Office hours: the stress ceiling in slide debonding

LECTURER: The calculation on your sheet ends in a wrong stress ceiling, so its steps W1 to W6 carry the label WRONG ATTEMPT. Before you read them out, state the setting.

STUDENT: A polymer adhesive layer of thickness h = 0.05 mm joins a device wafer to a temporary carrier. The wafer is slid off sideways under a prescribed shear stress τ = 4 MPa. The device wafer is held at a temperature T_w, which lies Δ = 30 K below the recommended sliding temperature. The carrier is thermally insulating: no heat crosses its face.

LECTURER: And the adhesive?

STUDENT: It is a model adhesive with assumed parameters. It is Newtonian, and its viscosity falls exponentially with temperature at an assumed rate b = 0.08 per kelvin. At the recommended temperature the assumed viscosity is η_r = 1000 Pa s. The assumed thermal conductivity is k = 0.2 W/(m K), independent of temperature.

With θ = T − T_w, the viscosity is η = η₀ exp(−bθ), where η₀ = η_r exp(bΔ). Sliding cold therefore raises the reference viscosity to η₀ = 1.10 × 10⁴ Pa s.

LECTURER: Add the geometry. Let y run across the layer, from the carrier at y = 0 to the device wafer at y = h. The flow is parallel to the faces, without a pressure gradient, and nothing varies along the layer. Now read the attempt.

WRONG ATTEMPT

STUDENT:

W1. In steady parallel flow the shear stress is the same at every y. The shear rate is τ/η, so the heat released per unit volume is τ²/η. The heat balance is

k d²θ/dy² + (τ²/η₀) exp(bθ) = 0.

W2. Both faces are at the wall temperature: θ(0) = 0 and θ(h) = 0.

W3. Put u = bθ, ξ = y/h and δ = bτ²h²/(kη₀). Then

u″ + δ exp(u) = 0, with u(0) = u(1) = 0.

The curve u(ξ) is concave and has one maximum. It is symmetric about that maximum, which must then lie at ξ = 1/2. The solution is

u = 2 ln[cosh c / cosh(c(2ξ − 1))], with δ = 8c²/cosh² c.

W4. The derivative of c/cosh c is (1 − c tanh c)/cosh c. Since c tanh c rises steadily from zero without bound, there is one maximum, at c tanh c = 1, which gives c* = 1.1997. The largest δ with a steady state is 3.51.

W5. The stress ceiling is therefore

τ = (3.51 kη₀/b)^(1/2)/h = 6.22 MPa.

W6. The prescribed 4 MPa lies below it, so the slide settles into a steady state. Its δ is 1.45. The cooler of the two solutions has c = 0.475, a peak temperature rise of 2.72 K and a sliding speed of 21.0 mm/s.

END OF WRONG ATTEMPT

The symptom

STUDENT: I don't see what can be wrong. I checked the energy balance. The mechanical power per unit area is τV, where V is the sliding speed, and it equals the heat leaving the layer.

LECTURER: It does. Now split that heat between the two faces.

STUDENT: The profile is symmetric, so half goes each way. At ξ = 0 the slope is u′ = 4c tanh c. The flux into each face is

q = 4kc tanh c/(bh) = 4.20 W/cm².

LECTURER: One of those faces belongs to the carrier.

STUDENT: Which passes no heat. So my solution sends 4.20 W/cm² through an insulator.

LECTURER: That is the symptom. The total balance cannot reveal it, because integrating the heat equation over the layer gives that balance for any pair of boundary conditions. The flux at each face separately is what must be compared with the setting.

The faulty line

STUDENT: Then W2 is the bad line. But could I keep θ(0) = 0 and add zero flux as a further condition?

LECTURER: Try it. At y = 0 the slope is zero, and the heat equation makes d²θ/dy² negative throughout. What follows?

STUDENT: The slope is negative for every y > 0, so θ falls from zero and is negative at y = h. That contradicts θ(h) = 0.

LECTURER: So the extra condition must replace the first one. The faulty line W2 becomes

dθ/dy = 0 at y = 0, and θ = 0 at y = h.

The carrier's face temperature is then a result of the calculation. Step W1 stands, since it did not use the boundary conditions. The ceiling in W5 is the correct one for a layer with both faces held at T_w; it answers a different problem from yours.

The mended derivation

STUDENT: With the same u, ξ and δ, I have

u″ + δ exp(u) = 0, u′(0) = 0, u(1) = 0.

How do I know I will find every solution?

LECTURER: Call the unknown carrier value u(0) = m. Given m and u′(0) = 0, the differential equation fixes the whole curve. So one formula that satisfies the equation and those two starting values covers all cases:

u = m − 2 ln cosh(cξ), with c² = δ exp(m)/2.

STUDENT: I'll check it. The second derivative is −2c²/cosh²(cξ). The source term is δ exp(m)/cosh²(cξ), which is 2c²/cosh²(cξ). They cancel, and the slope at ξ = 0 vanishes.

LECTURER: Now use the cold face.

STUDENT: From u(1) = 0 I get m = 2 ln cosh c, so exp(m) = cosh² c. Putting this into the definition of c gives

δ = 2c²/cosh² c.

That has the same shape as before, with 2 in place of 8.

LECTURER: And the maximum?

STUDENT: It is again at c tanh c = 1, so c* is unchanged. The largest δ is

δ* = 2c*²/cosh² c* = 0.878.

Solving δ = bτ²h²/(kη₀) for the stress gives

τ* = (δ* kη₀/b)^(1/2)/h = (0.878 kη₀/b)^(1/2)/h.

For the model adhesive this is 3.11 MPa.

LECTURER: Below τ* there are two values of c for each stress, at τ* they merge, and above τ* there are none. So for τ > τ* no steady state exists.

STUDENT: I object to the factor. I removed one of two cooling faces. Shouldn't that halve the permitted heating? Heating goes as τ², so the stress should fall by √2, not by 2.

LECTURER: Removing the face also changes how far the heat must travel. Reflect your insulated layer in the carrier face. The mirror image joins it smoothly, because the slope there is zero. What do you have?

STUDENT: A layer of thickness 2h with both outer faces at T_w, carrying the same stress.

LECTURER: Its ceiling follows from the formula for two cold faces, with 2h in place of h. That formula varies as 1/h, so the ceiling is exactly half. In terms of permitted τ² the factor is 4: at the same η₀, one factor of 2 comes from heat that used to leave by the other face, and another from the doubled path.

Does it really run away?

STUDENT: You have shown that no steady state exists above τ*. That doesn't yet prove that the temperature climbs. It might oscillate.

LECTURER: Then follow it in time. Let the layer start at T_w, and let the stress be uniform across it at each instant, which means leaving out the inertia of the adhesive. Take a constant thermal diffusivity κ, and measure time as s = κt/h². The heat equation becomes

∂u/∂s = ∂²u/∂ξ² + δ exp(u).

Now form the weighted average A = ∫₀¹ u φ dξ, with φ = (π/2) cos(πξ/2). This weight is positive inside the layer and integrates to 1.

STUDENT: Why that weight?

LECTURER: Because it suits the boundary conditions. Integrate the conduction term by parts twice. The boundary terms vanish: at ξ = 1 both φ and u are zero, and at ξ = 0 both slopes are zero. Since φ″ = −(π²/4)φ, conduction contributes −(π²/4)A.

STUDENT: And the exponential?

LECTURER: The exponential function is convex, so by Jensen's inequality the average of exp(u) is at least exp(A). Hence

dA/ds ≥ δ exp(A) − (π²/4)A.

STUDENT: If the right-hand side is positive for every A, the average has to keep rising. When is that so?

LECTURER: Minimise it. For δ < π²/4 the minimum over A ≥ 0 lies at exp(A) = π²/(4δ), and its value is (π²/4)[1 − ln(π²/(4δ))]. This is positive when δ > π²/(4e) = 0.908.

STUDENT: Our δ is 1.45, which satisfies that. So oscillation is ruled out here.

LECTURER: More than that. Dividing by the right-hand side and integrating from A = 0 to infinity gives a finite time, so within the model the temperature diverges no later than

t = (h²/κ) ∫₀^∞ exp(−A) dA / [δ − (π²/4)A exp(−A)].

With an assumed κ = 0.1 mm²/s, this bound is 32.8 ms.

Is sliding cold the culprit?

STUDENT: We slid the wafer 30 K too cold, and the adhesive was stiff. Surely the stiffness produced the extra heat?

LECTURER: That depends on what the machine prescribes. At a given stress and temperature rise, the heating is τ²/η. What does a larger η₀ do?

STUDENT: It reduces the heating. So at a prescribed stress, the cold adhesive has the higher ceiling?

LECTURER: Yes. Since η₀ = η_r exp(bΔ), the ceiling is proportional to exp(bΔ/2). With the device wafer at the recommended temperature it would be 0.937 MPa; at your temperature it is 3.11 MPa.

STUDENT: Then how cold would the wafer have to be for 4 MPa to sit exactly at the ceiling?

LECTURER: Set τ* equal to the prescribed stress and solve for Δ:

Δ = (1/b) ln[bτ²h²/(δ* kη_r)] = 36.3 K.

Your offset is smaller than this, so the prescribed stress is above the ceiling.

STUDENT: Suppose I prescribe the sliding speed instead.

LECTURER: Then integrate the shear rate. The speed is V = (τh/η₀) ∫₀¹ exp(u) dξ. Insert the profile and the relation between δ and c:

V = V₀ sinh c, with V₀ = [2k/(bη₀)]^(1/2).

STUDENT: The hyperbolic sine takes every positive value once. So each speed has one steady state, and there is no speed above which steady states cease to exist.

LECTURER: Correct. The stress, written in terms of the same c, is

τ = (η₀V₀/h) c/cosh c.

As the prescribed speed rises, the stress climbs to τ*, then falls. The maximum is reached at V₀ sinh c* = 32.1 mm/s. This speed is proportional to exp(−bΔ/2), so sliding colder moves the stress maximum to a lower speed while raising its height. The statement about missing steady states belongs to prescribed stress.

The size of the error

STUDENT: Let me put the two answers side by side.

Both faces held at T_w (wrong premise here): 6.22 MPa
Carrier insulating, device wafer held at T_w: 3.11 MPa

The wrong ceiling is too high by 3.11 MPa, which is a factor of 2.

LECTURER: And the prescribed stress?

STUDENT: It is 1.29 times the correct ceiling, although it is below the wrong one. So my sheet promised a steady slide with a rise of 2.72 K, while the mended model has no steady state and runs away.

The plot below shows the steady shear stress against the sliding speed for both pairs of face conditions, with h = 0.05 mm, Δ = 30 K and the parameters of the model adhesive held fixed. The line at the prescribed 4 MPa cuts the curve for two cold faces twice, but it passes above the whole curve for the insulating carrier.

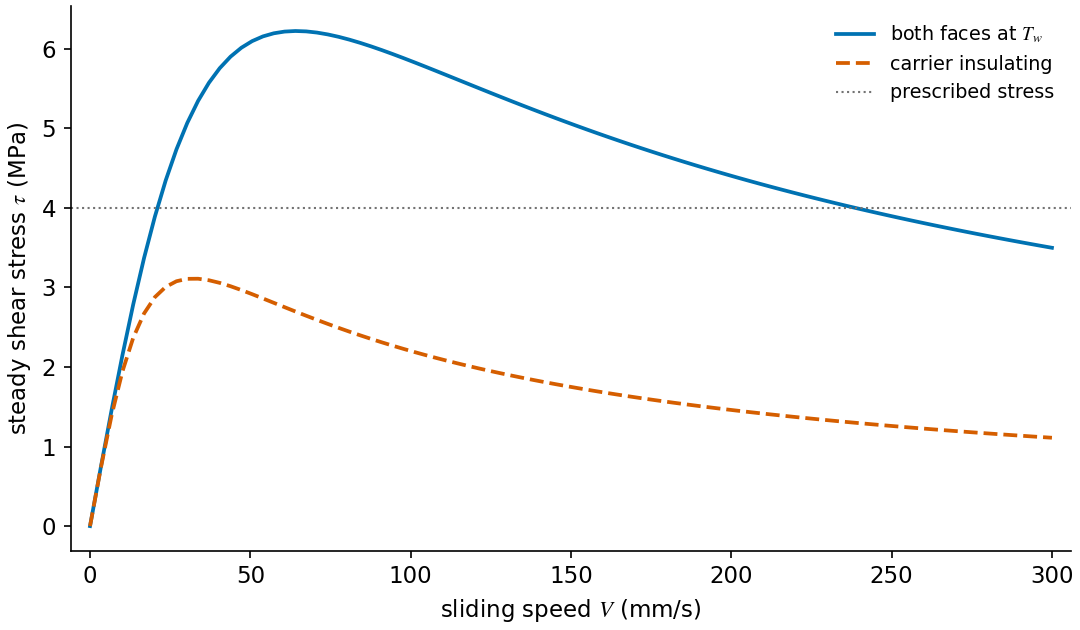

LECTURER: Does the factor of 2 depend on the assumed parameters?

STUDENT: No. With the same k, η₀, b and h in both formulas, they cancel in the ratio. The values in MPa do depend on them, so those belong to the model adhesive.

LECTURER: Finish with a stress that the corrected ceiling permits, and repeat the test that exposed the first attempt.

STUDENT: I'll prescribe 2.5 MPa. Then δ = 0.567, and the cooler solution of δ = 2c²/cosh² c is c = 0.648. The carrier face is warmer than the device wafer by

θ(0) = (2/b) ln cosh c = 4.92 K.

The sliding speed is V₀ sinh c = 14.8 mm/s. At the carrier, the slope of u is zero, so no heat enters it. At the device wafer the outgoing flux is

q = 2kc tanh c/(bh) = 3.70 W/cm².

The mechanical power per unit area, τV, is also 3.70 W/cm².

LECTURER: So the entire power leaves through the one face that can accept it. The total balance and both separate face conditions now agree with the setting.